Band-filling work function of a degenerate conducting oxide

1. Result and conventions

Claim. A conducting oxide has one parabolic conduction band filled with n electrons per volume, and its bands are flat up to the surface. At zero temperature its work function is

Φ = χ − E_F,  E_F = (ħ²/2m*) (3π²n)^(2/3).

Here m* is the effective mass, χ the electron affinity at that doping, and E_F the filling energy, counted from the band bottom.

Conventions:
• Energies are electron energies and increase upward. The elementary charge e is positive.
• E_vac is the energy of an electron at rest in vacuum outside the face, beyond the reach of the image force but at a distance small compared with the width of the face.
• E_c is the conduction-band bottom in the interior, E_cs its value at the surface.
• χ = E_vac − E_cs. Both levels are taken at the density n in question. Shifts of the band bottom or of the surface dipole caused by doping are therefore contained in χ.
• Φ is the reversible isothermal work that takes one electron from the interior to rest at E_vac. At zero temperature this is a difference of ground-state energies.
• μ is the electrochemical potential of the electrons, on the same energy scale as E_c and E_vac.
• Shorthand: s = ħ²/(2m*), so a conduction electron of wave vector k has energy E_c + s k².

Premises common to both routes:
(P1) The band is isotropic and parabolic over the filled range, with one minimum and two spin states per orbital.
(P2) The electrons occupy the levels of this band independently. Their mean interaction with each other and with the dopants is contained in E_c.
(P3) The density n is uniform, and the bands are flat: E_cs = E_c.
(P4) The sample is macroscopic: E_c and E_vac stay fixed when one electron leaves.

Model for the numbers. La-doped BaSnO₃ is represented by a model oxide that obeys P1 to P4, with the given electron density n = 4 × 10²⁰ cm⁻³. Its effective mass is assumed to be 0.2 free-electron masses and its affinity at this density is assumed to be 4.0 eV. The energies below belong to this model.

2. Route A: count the states, remove the top electron

This route works at zero temperature with wave vectors in a finite box.

A1. Allowed wave vectors. Take a cube of side L inside the oxide with periodic boundary conditions. Each component of k is then an integer multiple of 2π/L. The allowed points form a cubic lattice in k-space, with one point per volume (2π/L)³.

A2. Ground state. By the Pauli principle each k holds two electrons, one per spin. The energy s k² grows with |k|, so the lowest total energy is reached by filling a ball of radius k_F.

A3. Number of points in the ball. Measure k in units of 2π/L. The ball then has radius R = k_F L/(2π), and the points have integer coordinates. Centre a unit cube on each point inside the ball.
• No part of a unit cube is farther than √3/2 from its centre. The cubes therefore lie inside a ball of radius R + √3/2.
• For the same reason they cover the ball of radius R − √3/2.
The number of points M thus obeys

(4π/3)(R − √3/2)³ ≤ M ≤ (4π/3)(R + √3/2)³.

Divide by (4π/3)R³. Both bounds tend to unity as L grows at fixed k_F. In this limit M may be replaced by the volume of the ball.

A4. Density. With two spins,

n = (2/L³) M = 2 · (4π/3) k_F³/(2π)³ = k_F³/(3π²).

Hence

k_F = (3π²n)^(1/3).

The effective mass does not enter k_F. For the model density, k_F = 2.28 nm⁻¹.

A5. Energy of the highest filled level. Insert k_F into the band:

E_F = s k_F² = (ħ²/2m*) (3π²n)^(2/3).

The model gives E_F = 0.990 eV.

A6. Work of removal. Take an electron out of a filled level k and leave it at rest at E_vac. By P2 and P4 the work is

W(k) = E_vac − E_c − s k².

This work is smallest for the largest filled |k|, which is k_F. The electrons left behind are then in the ground state of N − 1 electrons. A deeper level would leave a hole and cost more work. So

Φ = W(k_F) = E_vac − E_c − E_F.

A7. Flat bands. The affinity refers to the surface: χ = E_vac − E_cs. By P3, E_cs = E_c, so E_vac − E_c = χ and

Φ = χ − E_F.

For the model, Φ = 3.01 eV.

A8. Check through the total energy. The kinetic energy per volume, counted from E_c, is

w = 2 ∫ s k² d³k/(2π)³ over the ball = s k_F⁵/(5π²) = (3/5) n E_F.

The mean kinetic energy per electron is thus (3/5)E_F. The energy released by removing one electron is instead the derivative at fixed volume. Since w is proportional to n^(5/3),

dw/dn = (5/3)(w/n) = E_F.

The derivative reproduces the top level, as A6 requires. Subtracting the mean energy from χ would give a work function too high by (2/5)E_F, which is 0.396 eV in the model.

3. Route B: chemical potential from the heat kernel

This route starts at finite temperature, obtains the number of levels in real space, and takes the limit T → 0 last. It neither counts wave vectors nor identifies a highest filled level.

B1. Work function and chemical potential. Let F(T, V, N) be the Helmholtz free energy of the electrons in the oxide. For a macroscopic sample,

F(N − 1) − F(N) = −∂F/∂N = −μ.

The removed electron is at rest at E_vac. The reversible isothermal work is the total change of free energy:

Φ = E_vac − μ.

Write η = μ − E_c. With flat bands, E_vac − E_c = χ, so

Φ = χ − η.

It remains to find η for a given n.

B2. Density at temperature T. Let ε be the energy above E_c, and g(ε) the number of levels per volume and energy, spin included. Independent fermions have the mean occupation

f(ε) = 1/(exp((ε − η)/k_BT) + 1).

Define the integrated number of levels per volume, G(ε) = ∫₀^ε g(ε′) dε′. Integration by parts gives

n = ∫₀^∞ g f dε = ∫₀^∞ G(ε) (−df/dε) dε.

The boundary terms vanish: G(0) = 0, and at large ε the exponential decay of f outweighs the power-law growth of G found in B5.

B3. Levels from a local quantity. The band Hamiltonian, counted from E_c, is h = −s∇². In a uniform medium g is the local spectral density at any point r, times two for spin:

g(ε) = 2 ⟨r| δ(ε − h) |r⟩.

Multiply by exp(−βε) and integrate over ε, with β > 0 an auxiliary variable of dimension 1/energy:

∫₀^∞ g(ε) exp(−βε) dε = 2 ⟨r| exp(−βh) |r⟩.

Let K(r, β) be the matrix element of exp(−βh) between two points a distance r apart. The right side is then twice K(0, β).

B4. The kernel. Differentiation of exp(−βh) with respect to β gives the heat equation

∂K/∂β = s∇²K,

with K → δ(r) as β → 0. Try K = A(β) exp(−r²/(4sβ)). The two sides are

∂K/∂β = K [A′/A + r²/(4sβ²)],
s∇²K = K [r²/(4sβ²) − 3/(2β)].

The terms in r² agree. The rest requires A′/A = −3/(2β), so A = C β^(−3/2). The delta function has unit weight, and the Gaussian integrates to (4πsβ)^(3/2). This fixes C = (4πs)^(−3/2). Therefore

K(r, β) = (4πsβ)^(−3/2) exp(−r²/(4sβ)),  K(0, β) = (4πsβ)^(−3/2).

As β → 0 the width of the Gaussian vanishes at unit weight, so the initial condition is met.

B5. Back to the number of levels. Since g = dG/dε and G(0) = 0, the Laplace transform of G is that of g divided by β:

∫₀^∞ G(ε) exp(−βε) dε = 2 (4πs)^(−3/2) β^(−5/2).

The transform of a power is

∫₀^∞ ε^(3/2) exp(−βε) dε = Γ(5/2) β^(−5/2),  Γ(5/2) = 3√π/4.

By Lerch's theorem two functions with the same Laplace transform agree except on a set of measure zero. G never decreases and ε^(3/2) is continuous, so here they agree at every ε > 0:

G(ε) = 2 ε^(3/2) / [Γ(5/2) (4πs)^(3/2)].

Collect the constants: (4π)^(3/2) = 8π^(3/2), and 2 · 4/(3√π · 8π^(3/2)) = 1/(3π²). Hence

G(ε) = (1/3π²) (ε/s)^(3/2).

B6. Limit T → 0. The weight −df/dε is positive, has unit area over the whole energy axis, and has a width proportional to k_BT around η. As T → 0 it contracts to the point η. A limit η ≤ 0 would give n = 0, so a filled band has η > 0, and

n = G(η) = (1/3π²) (η/s)^(3/2).

Solve for η:

η = s (3π²n)^(2/3) = (ħ²/2m*) (3π²n)^(2/3).

This is E_F. With B1,

Φ = χ − (ħ²/2m*) (3π²n)^(2/3).

B7. First thermal correction. The same integral gives the change at finite temperature. Put ε = η + k_BT x. The weight becomes 1/(4cosh²(x/2)), which is even in x, has unit area and has mean square π²/3. Expand G about η to second order:

n = G(η) + (π²/6)(k_BT)² G″(η).

For G proportional to ε^(3/2), G″/G = 3/(4η²). Thus

E_F^(3/2) = η^(3/2) [1 + (π²/8)(k_BT/η)²].

Solve to order T²:

η = E_F [1 − (π²/12)(k_BT/E_F)²].

At fixed χ and n the work function is therefore

Φ(T) = χ − E_F + π²(k_BT)²/(12E_F).

At 300 K the model has E_F/(k_BT) = 38.3. The last term is 0.555 meV, less than one thousandth of E_F.

4. What each route assumes

Both routes need P1 to P4. These premises enter at the following places:
• Parabolic band: A5 uses it to turn k_F into an energy, B3 to write h = −s∇².
• Two spin states: this is the factor of two in A4 and in B3.
• Independent electrons: A6 uses them to assign the work W(k) to one level, B2 to write the occupation f.
• Flat bands: A7 and B1 use them to replace E_vac − E_c by χ.
• Macroscopic sample: A6 and B1 use it to hold E_c and E_vac fixed during removal.

Route A assumes in addition:
• a box with periodic boundary conditions, whose side grows without limit at fixed n;
• zero temperature from the start, so that the electrons are in their ground state;
• removal that leaves the remaining electrons in their ground state.

It needs no distribution function and no free energy.

Route B assumes in addition:
• thermal equilibrium, so that μ exists and the occupation is the Fermi-Dirac function;
• a uniform region large enough for the kernel of infinite space to hold at an interior point;
• the limit T → 0 taken at fixed n, after the limit of a large sample.

It needs no box quantisation and no Fermi sphere.

The two routes share the dispersion, the spin factor and the independence of the electrons. Their agreement tests the counting of levels and the identification of the removal energy. It does not test the shared premises.

Two of the premises can be relaxed within route B.

Unequal masses. Let the band energy be s₁k₁² + s₂k₂² + s₃k₃² along three perpendicular axes, with s_i = ħ²/(2m_i). The kernel is then a product of three one-dimensional kernels, and K(0, β) = (4πβ)^(−3/2) (s₁s₂s₃)^(−1/2). The result keeps its form with s = (s₁s₂s₃)^(1/3), that is, with m* = (m₁m₂m₃)^(1/3).

Several minima. With ν equivalent minima at the same energy, G is multiplied by ν. The density n in E_F is then replaced by n/ν, and E_F falls by the factor ν^(−2/3).

5. Consequences for a gate electrode

Doping at fixed affinity. The lowering χ − Φ equals E_F and grows as n^(2/3). The work function itself is a constant minus this power. Eight times the density gives four times the lowering. With the assumed affinity held at 4.0 eV, the model gives:

n = 5.00 × 10¹⁹ cm⁻³: E_F = 0.247 eV, Φ = 3.75 eV
n = 2.00 × 10²⁰ cm⁻³: E_F = 0.624 eV, Φ = 3.38 eV
n = 4 × 10²⁰ cm⁻³: E_F = 0.990 eV, Φ = 3.01 eV

Doping that moves the affinity. If χ depends on n, differentiate the result:

dΦ/d(ln n) = dχ/d(ln n) − (2/3)E_F.

Doping lowers the work function as long as dχ/d(ln n) stays below (2/3)E_F. At the model density this bound is 0.660 eV. If χ rises faster than that, Φ rises with doping although the band fills.

Small changes of the inputs. To first order,

δΦ = δχ + E_F (δm*/m*) − (2/3)E_F (δn/n).

A heavier mass raises Φ, because the same electrons fill a smaller energy range. A relative change of the mass acts 3/2 times as strongly as an equal relative change of the density, with the opposite sign.

The electron density n is varied at a fixed affinity of 4.0 eV, and Φ is plotted for effective masses of 0.2 and 0.4 free-electron masses. Both curves fall further below χ as the band fills. The heavier mass gives the higher work function at every density shown, and the gap between the curves widens with doping.

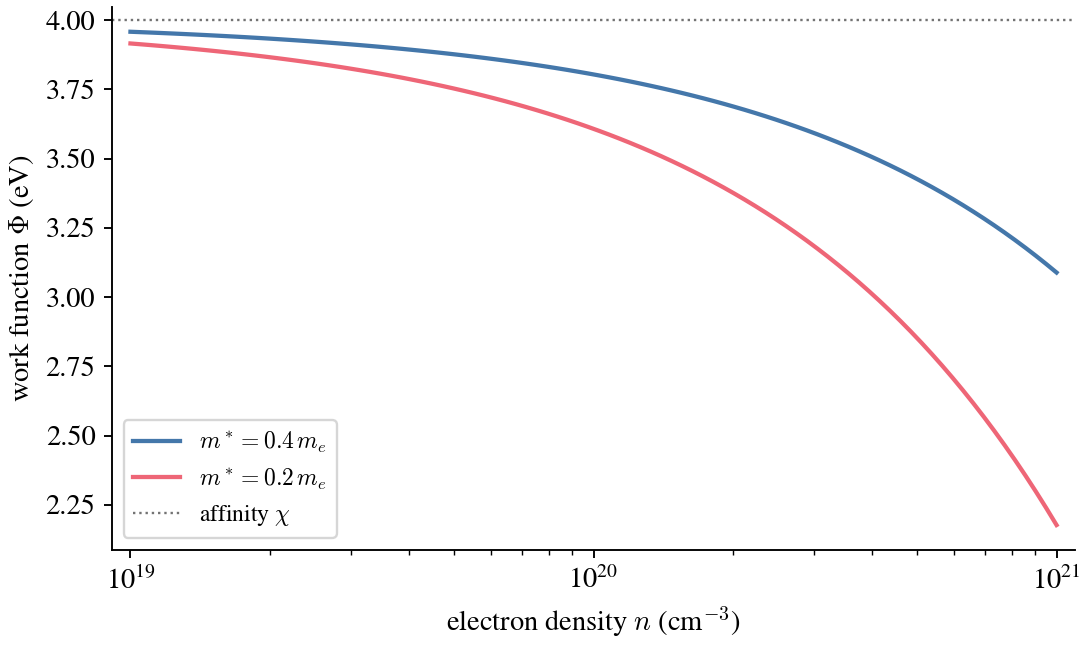

Mass from work function and affinity. Solve the result for m*:

m* = ħ² (3π²n)^(2/3) / [2(χ − Φ)].

Here χ and Φ must refer to the same surface at the same density, with flat bands.

Bent bands. Drop the flat-band part of P3 and let the band bottom at the surface lie V_s above its interior value: E_cs = E_c + V_s. Then E_vac − E_c = χ + V_s, and

Φ = χ + V_s − E_F.

Upward bending raises the work function by V_s. If flat bands are assumed when V_s is not zero, the filling energy inferred from χ − Φ is E_F − V_s.

Flat-band voltage. Use the oxide as the gate of a capacitor on a semiconductor of work function Φ_sc. Assume no charge in the insulator, no interface dipoles, and flat bands in both electrodes. The vacuum level is then the same on both sides. A gate voltage V lowers the gate's electrochemical potential by eV relative to that of the semiconductor, so

eV_FB = Φ − Φ_sc.

Raise the gate density from n/8 to n at fixed χ and fixed Φ_sc. The filling energy grows from E_F/4 to E_F, and the flat-band voltage changes by

ΔV_FB = −(3/4)E_F/e.

For the model this is −0.742 V. The shift is negative because the more heavily filled gate has the smaller work function.